# Periodic dwell-refresh yield in beam-induced deposition

## 1. Quantities and premises

A beam dissociates adsorbed precursor molecules, and their fragments form the deposit. The beam is on for a dwell time $t_d$, then off for a refresh time $t_r$. This cycle of length $T=t_d+t_r$ repeats. Sought: the number $Y$ of molecules dissociated per unit area in one cycle, once the coverage repeats from cycle to cycle.

Here "coverage" means the area density $n(t)$ of adsorbed intact precursor, in molecules per area.

Premises:

1. The spot is laterally uniform, and surface diffusion into or out of it is left out. Hence $n$ depends on time alone.
2. Gas molecules arrive with constant flux $J$. They stick with probability $s$ on free sites and with probability zero on occupied sites. The site density is $n_0$, so the adsorption rate per area is $sJ(1-n/n_0)$.
3. An adsorbed molecule desorbs intact at the rate $1/\tau$.
4. During the dwell the beam delivers $f$ particles per area and time. Each adsorbed molecule dissociates at the rate $\sigma f$, where $\sigma$ is the effective cross section per incident particle. During refresh this rate is zero.
5. A dissociation frees its site at once. The growing deposit offers the same $n_0$, $s$ and $\tau$ as the surface before it.
6. The quantities $J,s,n_0,\tau,\sigma,f$ are positive and constant, apart from the switching of the beam. Temperature is constant. Both $t_d$ and $t_r$ are positive unless a limit is taken.

## 2. Rate equation and steady coverages

With the beam on, premises 2 to 4 give

$$\frac{dn}{dt}=sJ\left(1-\frac{n}{n_0}\right)-\frac{n}{\tau}-\sigma f\,n .$$

Collect the terms proportional to $n$ and define

$$A=sJ,\qquad k=\frac{sJ}{n_0}+\frac1\tau,\qquad g=\sigma f,\qquad q=k+g. \tag{1}$$

Then

$$\frac{dn}{dt}=A-qn\ \text{(dwell)},\qquad \frac{dn}{dt}=A-kn\ \text{(refresh)}. \tag{2}$$

The refresh rate $k$ contains desorption as well as adsorption.

Setting each derivative to zero gives the steady coverages

$$n_d=\frac{A}{q},\qquad n_r=\frac{A}{k}. \tag{3}$$

Since $q>k$, $n_d<n_r$. Since $k>sJ/n_0$, $n_r<n_0$. Two relations follow for later use:

$$n_r-n_d=\frac{g}{q}\,n_r=\frac{g}{k}\,n_d . \tag{4}$$

## 3. Coverage within one cycle

**Dwell.** Let $t$ run from 0 at beam-on. Because $A=qn_d$, equation (2) reads $d(n-n_d)/dt=-q(n-n_d)$. Therefore

$$\frac{d}{dt}\left[(n-n_d)e^{qt}\right]=0 .$$

Write the coverage at beam-on as $n_d+y$. The constant in the bracket is then $y$, and

$$n(t)=n_d+y\,e^{-qt},\qquad 0\le t\le t_d. \tag{5}$$

So $y$ is the excess of the starting coverage over the beam-on steady coverage.

**Refresh.** Let $t'$ run from 0 at beam-off. The coverage is continuous there, because every rate in (2) is finite. It starts at $n_d+ye^{-qt_d}$. The same integration with $k$ and $n_r$ gives

$$n(t')=n_r-z\,e^{-kt'},\qquad z=n_r-n_d-y\,e^{-qt_d}. \tag{6}$$

The quantity $z$ is the deficit against the refreshed coverage at beam-off.

Abbreviate the two decay factors:

$$E=e^{-qt_d},\qquad U=e^{-kt_r},\qquad 0<E<1,\quad 0<U<1 .$$

## 4. The periodic state

Let $y_m$ be the excess at the start of cycle $m$. At the end of that cycle the coverage is $n_r-zU$, which starts the next dwell. Subtract $n_d$ and insert $z$:

$$y_{m+1}=(n_r-n_d)-(n_r-n_d-y_mE)U=(n_r-n_d)(1-U)+UE\,y_m. \tag{7}$$

In the periodic state $y_{m+1}=y_m=y$. Equation (7) becomes $y(1-UE)=(n_r-n_d)(1-U)$. Since $UE<1$, there is one solution:

$$y=(n_r-n_d)\,\frac{1-e^{-kt_r}}{1-e^{-kt_r-qt_d}}. \tag{8}$$

**Approach to it.** Subtract the fixed-point equation from (7). The difference obeys $y_{m+1}-y=UE\,(y_m-y)$, so

$$y_m-y=\lambda^m(y_0-y),\qquad \lambda=UE=e^{-kt_r-qt_d}. \tag{9}$$

Because $0<\lambda<1$, every starting coverage leads to the periodic state.

**Sign of the excess.** Define the refreshed fraction

$$\varphi=\frac{y}{n_r-n_d}=\frac{1-U}{1-UE}. \tag{10}$$

From $UE<U$ follows $0<\varphi<1$. Thus the coverage falls during the dwell, rises during refresh, and stays strictly between $n_d$ and $n_r$.

## 5. Yield per cycle

Dissociations per area and time number $g\,n(t)$ during the dwell, and zero during refresh. With (5),

$$Y=g\int_0^{t_d}\left(n_d+y\,e^{-qt}\right)dt .$$

The first term integrates to $n_dt_d$, the second to $y(1-e^{-qt_d})/q$. Hence

$$\boxed{\;Y=\sigma f\left[n_dt_d+\frac{y\left(1-e^{-qt_d}\right)}{q}\right],\qquad y=(n_r-n_d)\frac{1-e^{-kt_r}}{1-e^{-kt_r-qt_d}}\;} \tag{11}$$

The first term is what a steadily irradiated surface yields in the time $t_d$. The second is the contribution of the precursor gathered during refresh.

## 6. Check by counting molecules

The yield can be found a second way, from the supply. Integrate the rate equation over a full periodic cycle. The coverage returns to its initial value, so the left side vanishes:

$$0=AT-k\int_{\text{cycle}}n\,dt-Y. \tag{12}$$

The two parts of the coverage integral follow from (5) and (6):

$$\int_{\text{dwell}}n\,dt=n_dt_d+\frac{y(1-E)}{q},\qquad \int_{\text{refresh}}n\,dt=n_rt_r-\frac{z(1-U)}{k}.$$

Insert them in (12). With $kn_r=A$ the terms in $t_r$ cancel, and with $A-kn_d=gn_d$

$$Y=g\,n_dt_d-\frac{k}{q}\,y(1-E)+z(1-U).$$

In the periodic state the gain during refresh equals the loss during the dwell: $z(1-U)=y(1-E)$. Since $1-k/q=g/q$,

$$Y=g\,n_dt_d+\frac{g}{q}\,y(1-E),$$

which is (11) again.

## 7. Limits

- **No refresh,** $t_r\to0$: $U\to1$ and $y\to0$. Then $Y\to g\,n_dt_d$, the yield of a continuous beam.
- **Complete refresh,** $kt_r\to\infty$: $U\to0$ and $y\to n_r-n_d$. The yield per cycle becomes
$$Y_\infty=g\left[n_dt_d+\frac{(n_r-n_d)(1-E)}{q}\right]. \tag{13}$$
- **Short dwell at fixed refresh,** $qt_d\to0$: $E\to1$, so $y\to n_r-n_d$, and $(1-E)/q\to t_d$ to first order. Then $Y/t_d\to g\,n_r$: the beam meets the refreshed coverage throughout.
- **Long dwell,** $qt_d\to\infty$: $E\to0$ and $y\to(n_r-n_d)(1-U)$. The yield beyond the steady part tends to the constant $gy/q$.
- **Fast cycling,** $T\to0$ at fixed duty $D=t_d/T$: expand the exponentials in (8) to first order,
$$y\to(n_r-n_d)\frac{kt_r}{kt_r+qt_d}.$$
With $n_r-n_d=Ag/(kq)$ the coverage becomes
$$n_d+y\to\frac{A}{q}\,\frac{kt_r+qt_d+gt_r}{kt_r+qt_d}=\frac{A\,T}{kt_r+qt_d}=\frac{A}{k+Dg},$$
and the time-averaged rate is
$$\frac{Y}{T}\to\frac{DgA}{k+Dg}. \tag{14}$$
The surface then responds to the average beam flux $Df$.

## 8. What refresh gains and what it costs

**Gain per dose.** Compare $Y$ with the yield $g\,n_dt_d$ of a continuous beam for the same beam-on time, hence the same dose $ft_d$. From (4), (10) and (11),

$$G=\frac{Y}{g\,n_dt_d}=1+\frac{g}{k}\,\varphi\,\frac{1-e^{-x}}{x},\qquad x=qt_d. \tag{15}$$

Both $\varphi$ and $(1-e^{-x})/x$ lie between 0 and 1 for $x>0$. Therefore $1<G<1+g/k=q/k$.

*Dependence on refresh time.* At fixed $E$,

$$\frac{\partial\varphi}{\partial U}=\frac{-(1-UE)+E(1-U)}{(1-UE)^2}=-\frac{1-E}{(1-UE)^2}<0 .$$

A longer refresh lowers $U$, so it raises $\varphi$, $G$ and $Y$.

*Dependence on dwell time.* At fixed $U$ and $q$, the variable part of $G-1$ is proportional to $(1-e^{-x})/[x(1-Ue^{-x})]$. Its logarithmic derivative is

$$\frac{1}{e^x-1}-\frac{U}{e^x-U}-\frac1x<0, \tag{16}$$

because $e^x-1>x$ makes the first term smaller than $1/x$, and the second term is subtracted. A shorter dwell raises the yield per dose.

**Cost in time.** Divide (12) by $T$:

$$\frac{Y}{T}=A-k\langle n\rangle,$$

where $\langle n\rangle$ is the average over the whole cycle. Section 4 showed $n>n_d$ at all times, so

$$\frac{Y}{T}<A-kn_d=g\,n_d. \tag{17}$$

Pausing the beam raises the yield per dose but lowers the yield per elapsed time. The reason is in the balance: a fuller surface adsorbs less and desorbs more. Dividing (17) by $g\,n_dt_d/T$ gives a second bound, $G<1+t_r/t_d$.

**Refresh time for a chosen fraction.** Solve (10) for $U$ at a required $\varphi$ between 0 and 1:

$$1-U=\varphi-\varphi UE\quad\Rightarrow\quad U=\frac{1-\varphi}{1-\varphi E},$$

$$t_r=\frac1k\ln\frac{1-\varphi\,e^{-qt_d}}{1-\varphi}. \tag{18}$$

A shorter dwell raises $e^{-qt_d}$ and so shortens the refresh needed for the same $\varphi$.

## 9. The first cycles

Equation (11) holds in the periodic state. For a run of $N$ cycles started from excess $y_0$, replace $y$ by $y_m$ in each cycle and sum (9) as a geometric series:

$$Y_N=NY+\frac{g(1-E)}{q}\,(y_0-y)\,\frac{1-\lambda^N}{1-\lambda}. \tag{19}$$

If gas flows long enough before the first dwell, $y_0=n_r-n_d$. The start then adds a positive amount, which stays bounded as $N$ grows.

## 10. Illustration: silicon oxide with millisecond refresh

Model system: an electron beam writes silicon oxide from an adsorbed silicon precursor. Each dissociation leaves an oxide volume $v$, and the remaining fragments leave the surface at once. The height gained per cycle is then $vY$.

**Conditions.** Beam current 1 nA, spread evenly over a disc of radius 50 nm; $t_d=$ 0.1 ms; $t_r=$ 2 ms; $N=$ 1000 cycles, started from the refreshed surface.

**Assumed parameters.**

| Quantity | Assumed value |
|---|---|
| gas flux $J$ | 2 × 10¹⁷ cm$^{-2}$ s$^{-1}$ |
| sticking probability $s$ | 0.5 |
| site density $n_0$ | 2 × 10¹⁴ cm$^{-2}$ |
| residence time $\tau$ | 2 ms |
| cross section $\sigma$ | 2 × 10⁻¹⁶ cm$^2$ |
| oxide volume per dissociation $v$ | 0.045 nm$^3$ |

**Rates.** The electron flux is the current divided by the elementary charge and the disc area: $f=$ 7.95 × 10⁵ nm$^{-2}$ s$^{-1}$. From (1):

- $k=$ 1000 s$^{-1}$, so the refresh time constant $1/k$ is 1 ms
- $\sigma f=$ 1.59 × 10⁴ s$^{-1}$
- $q=$ 1.69 × 10⁴ s$^{-1}$

**Coverages.** From (3), $n_r=$ 1 nm$^{-2}$ and $n_d=$ 0.0592 nm$^{-2}$. The exponents are $kt_r=$ 2 and $qt_d=$ 1.69. Equation (8) gives $y=$ 0.834 nm$^{-2}$, a refreshed fraction $\varphi=$ 0.887.

**Yield.** The two terms of (11) are

- steady part $\sigma f\,n_dt_d=$ 0.0941 nm$^{-2}$
- refreshed part $\sigma f\,y(1-e^{-qt_d})/q=$ 0.640 nm$^{-2}$

Their sum is

$$Y=\sigma f\left[n_dt_d+\frac{y(1-e^{-qt_d})}{q}\right]$$

with the value **0.734 nm$^{-2}$ per cycle**, or 0.0330 nm of oxide. Complete refresh would give 0.816 nm$^{-2}$ by (13).

The plot below shows the yield per cycle $Y$ against the refresh time $t_r$, with the dwell time held at 0.1 ms and the other parameters as above. The yield rises from the steady part at $t_r=0$ and levels off toward the complete-refresh value. At the chosen refresh time of 2 ms it has reached 90 % of that value, so a longer pause can add little per cycle.

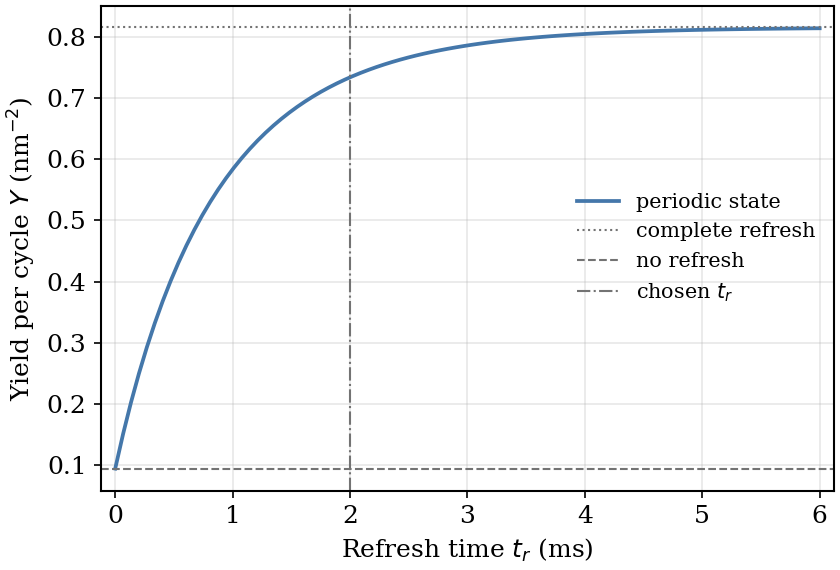

**Gain and cost.** At equal dose the pulsed beam yields $G=$ 7.80 times as much as the continuous beam. Its time-averaged growth rate is 15.7 nm/s, against 42.3 nm/s for the continuous beam, in the order that (17) requires.

**Longer refresh.** For $\varphi=$ 0.95, equation (18) asks for $t_r=$ 2.80 ms at the same dwell.

**Whole run.** The 1000 cycles take 2.10 s. By (19) the model oxide reaches a height of 33.0 nm, of which the filled starting surface contributes 0.00377 nm.